\section*{Hydrogen inhibition of silane pyrolysis through silylene: comments in the margin}

The comments belong to the mechanism
\begin{equation}
\mathrm{SiH_4}\;\mathop{\rightleftharpoons}^{k_1}_{k_{-1}}\;\mathrm{SiH_2}+\mathrm{H_2},
\qquad
\mathrm{SiH_2}+\mathrm{SiH_4}\;\mathop{\longrightarrow}^{k_2}\;\mathrm{Si_2H_6}
\label{mech}
\end{equation}
and to the loss rate of silane that follows from it when silylene, $\mathrm{SiH_2}$, is stationary:
\begin{equation}
R\equiv-\frac{ds}{dt}=\frac{2k_1k_2s^2}{k_{-1}h+k_2s}.
\label{rate}
\end{equation}
Here $s$, $h$, $x$ and $d$ are the number densities of $\mathrm{SiH_4}$, $\mathrm{H_2}$, $\mathrm{SiH_2}$ and $\mathrm{Si_2H_6}$. The gas is ideal, well mixed, isothermal and enclosed in a fixed volume. The steps in (\ref{mech}) are the whole chemistry, the second one is irreversible, and the three rate coefficients are constants. The coefficient $k_1$ is of first order, the other two are of second order.

\subsection*{At the word ``stationary''}

\textbf{Problem 1.} Hold $s$ and $h$ fixed and start without silylene. How does $x$ approach its stationary value, and is the first step then at equilibrium?

\textbf{Solution.} Silylene has one source and two sinks:
\begin{equation}
\frac{dx}{dt}=k_1s-\lambda x,\qquad \lambda=k_{-1}h+k_2s .
\label{xdot}
\end{equation}
With $x(0)=0$ this linear equation gives
\begin{equation}
x(t)=\frac{k_1s}{\lambda}\left(1-e^{-\lambda t}\right),
\qquad
x_{\mathrm{st}}=\frac{k_1s}{k_{-1}h+k_2s}.
\label{xst}
\end{equation}
The approach takes a time of order $1/\lambda$. The stationary state can therefore follow slow changes of $s$ and $h$, provided that these change little during $1/\lambda$.

Stationary does not mean equilibrated. Setting (\ref{xdot}) to zero leaves
\begin{equation}
k_1s-k_{-1}hx_{\mathrm{st}}=k_2sx_{\mathrm{st}}>0,
\label{net}
\end{equation}
so the first step keeps running forward, at the rate at which the second step removes silylene.

\subsection*{At the factor 2}

\textbf{Problem 2.} Derive (\ref{rate}) from the balance of silane. Which rate results if the second step is left out of that balance? What happens to the total number of molecules?

\textbf{Solution.} Silane is consumed by dissociation, restored by the reverse step, and consumed again when it captures silylene:
\begin{equation}
R=k_1s-k_{-1}hx+k_2sx .
\label{balance}
\end{equation}
By (\ref{net}) the first two terms together equal $k_2sx_{\mathrm{st}}$, the same as the third. Hence $R=2k_2sx_{\mathrm{st}}$, and (\ref{xst}) turns this into (\ref{rate}).

Leaving out the third term gives $R/2$. That is the net rate of dissociation, not the loss rate of silane.

A count of single events gives the same factor. A silylene molecule returns to silane with probability $p=k_{-1}h/\lambda$ and captures a silane molecule with probability $q=k_2s/\lambda=1-p$. Each dissociation thus costs, on average, $1-p+q=2q$ silane molecules, and $R=k_1s\cdot2q$.

The other balances are
\begin{equation}
\frac{dh}{dt}=k_1s-k_{-1}hx_{\mathrm{st}}=\frac R2,
\qquad
\frac{dd}{dt}=k_2sx_{\mathrm{st}}=\frac R2 .
\label{products}
\end{equation}
The net reaction is $2\,\mathrm{SiH_4}\rightarrow\mathrm{Si_2H_6}+\mathrm{H_2}$. Two molecules replace two, so the total number of molecules stays constant, and with it the pressure.

\subsection*{At the word ``inhibition''}

\textbf{Problem 3.} Which combination of quantities measures the inhibition? Find the apparent reaction orders in silane and hydrogen, and the two limits of the rate.

\textbf{Solution.} Divide numerator and denominator of (\ref{rate}) by $k_2s$:
\begin{equation}
R=\frac{2k_1s}{1+\rho h/s},\qquad \rho=\frac{k_{-1}}{k_2}.
\label{inhib}
\end{equation}
The term $\rho h/s=p/q$ compares the two fates of silylene. Hydrogen inhibits by sending silylene back to silane, and silane competes with it for the same silylene. The amount of hydrogen matters only relative to the amount of silane.

Logarithmic derivatives of (\ref{rate}) give the orders:
\begin{equation}
\frac{\partial\ln R}{\partial\ln s}=1+p,\qquad
\frac{\partial\ln R}{\partial\ln h}=-p,\qquad
p=\frac{k_{-1}h}{k_{-1}h+k_2s}.
\label{orders}
\end{equation}
The order in silane lies between 1 and 2, that in hydrogen between 0 and $-1$, and their sum is 1.

Without hydrogen, $R=2k_1s$: every dissociation leads to capture. For $\rho h/s\to\infty$,
\begin{equation}
R\to\frac{2k_1k_2}{k_{-1}}\,\frac{s^2}{h},
\qquad
x_{\mathrm{st}}\to\frac{k_1}{k_{-1}}\,\frac sh .
\label{limit}
\end{equation}
In this limit silylene takes the density that equilibrium of the first step would give it.

At fixed $s$ the rate falls to half its hydrogen-free value when $h=s/\rho$.

\subsection*{At the symbol $[\mathrm{H_2}]$}

\textbf{Problem 4.} The reaction makes hydrogen itself. Starting from $s_0$ and $h_0$, with silylene stationary throughout, find the time needed to convert a fraction $f$ of the silane.

\textbf{Solution.} By (\ref{products}) one hydrogen molecule appears for every two silane molecules lost:
\begin{equation}
s=s_0(1-f),\qquad h=h_0+\frac{s_0f}{2}.
\label{stoich}
\end{equation}
Put $\eta=h_0/s_0$ and insert this into (\ref{inhib}). Since $R=s_0\,df/dt$,
\begin{equation}
2k_1\frac{dt}{df}=\frac1{1-f}+\rho\,\frac{\eta+f/2}{(1-f)^2}.
\label{dtdf}
\end{equation}
The numerator of the last term is $\eta+f/2=(\eta+\frac12)-\frac12(1-f)$. This splits the fraction into two elementary ones, and integration from zero gives
\begin{equation}
2k_1t=-\left(1-\frac\rho2\right)\ln(1-f)+\rho\left(\eta+\frac12\right)\frac{f}{1-f}.
\label{time}
\end{equation}
For $\rho=0$ this is first-order decay with the coefficient $2k_1$. The hydrogen formed equals the hydrogen added when $s_0f/2=h_0$, that is, at $f=2\eta$, provided that $2\eta<1$.

\subsection*{At the application}

\textbf{Problem 5.} A gas at 850 K and 100 torr contains 10 percent $\mathrm{SiH_4}$ and 1 percent added $\mathrm{H_2}$ in argon; the percentages are mole fractions. Assume for a model of this gas $k_1=$ 0.1 s$^{-1}$, $k_{-1}=$ 10⁻¹² cm$^3$\,s$^{-1}$ and $k_2=$ 10⁻¹¹ cm$^3$\,s$^{-1}$. Find the initial loss rate, test the stationary state, and determine how much the added hydrogen slows the loss. Could a hydrogen carrier in place of argon halve the rate, if the coefficients stayed the same?

\textbf{Solution.} The total density is $n=P/(k_{\mathrm B}T)$, and the mole fractions give $s_0=$ 1.14 × 10¹⁷ cm$^{-3}$ and $h_0=$ 1.14 × 10¹⁶ cm$^{-3}$.

\emph{Stationary state.} The relaxation time is $1/\lambda=$ 872 ns, and the silylene density is $x_{\mathrm{st}}=$ 9.90 × 10⁹ cm$^{-3}$. During one relaxation time the reaction, at its stationary rate, lowers $s$ by the fraction $R/(\lambda s_0)=$ 1.73 × 10⁻⁷ and raises $h$ by the fraction $R/(2\lambda h_0)=$ 8.63 × 10⁻⁷. Both densities are thus nearly frozen while silylene settles, as Problem 1 requires.

\emph{Loss rate.} Equation (\ref{rate}) gives $R=$ 2.25 × 10¹⁶ cm$^{-3}$\,s$^{-1}$.

\emph{Effect of the added hydrogen.} With $\rho=$ 0.100 and $h_0/s_0=$ 0.100, the inhibition term is $\rho h_0/s_0=$ 0.0100. Compared with the same gas with argon in place of the added hydrogen, the initial rate is lower by 0.990 percent. The total density cancels from this comparison, so pressure can alter it only through the ratio $\rho$.

\emph{Hydrogen from the reaction.} The hydrogen formed equals the hydrogen added at a conversion of 20 percent. Equation (\ref{time}) puts this at $t=$ 1.13 s after the start. By then $\rho h/s$ has risen to 0.0250, because hydrogen has doubled while silane has fallen.

\emph{Hydrogen carrier.} Halving the rate would require a hydrogen mole fraction of $y_{\mathrm{SiH_4}}/\rho$, or 100 percent. Beside the silane there is room for 90 percent. Even with all the argon replaced, the initial rate remains at 52.6 percent of its hydrogen-free value, so in this model the carrier cannot halve it. The added 1 percent of hydrogen inhibits weakly because silane, ten times as abundant, also captures silylene with the larger rate coefficient.

With 10 percent silane the curve stays above one half until all the argon is replaced, whereas with 5 and 2 percent silane it crosses one half at hydrogen mole fractions of 50 and 20 percent. Plotted is the initial loss rate, relative to its hydrogen-free value $2k_1s_0$, against the mole fraction of hydrogen that replaces argon, with $\rho=$ 0.100 held fixed.

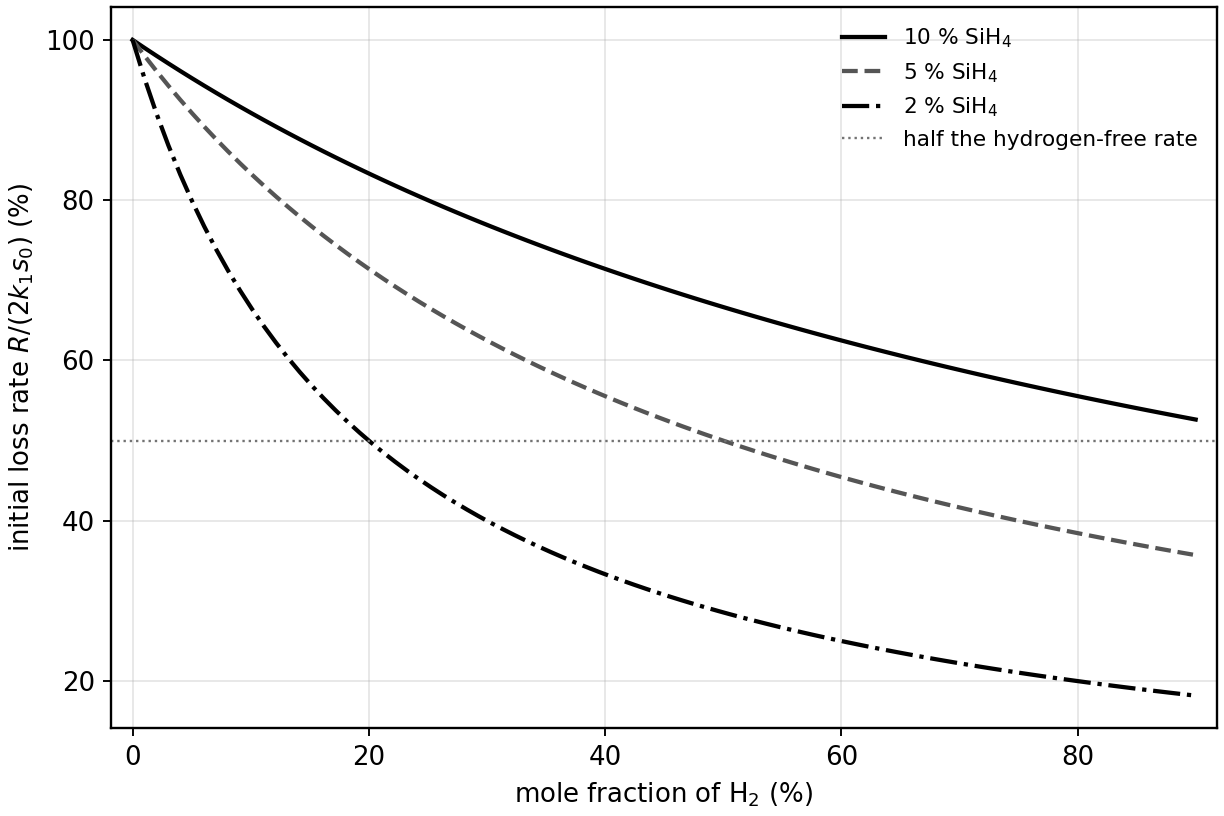

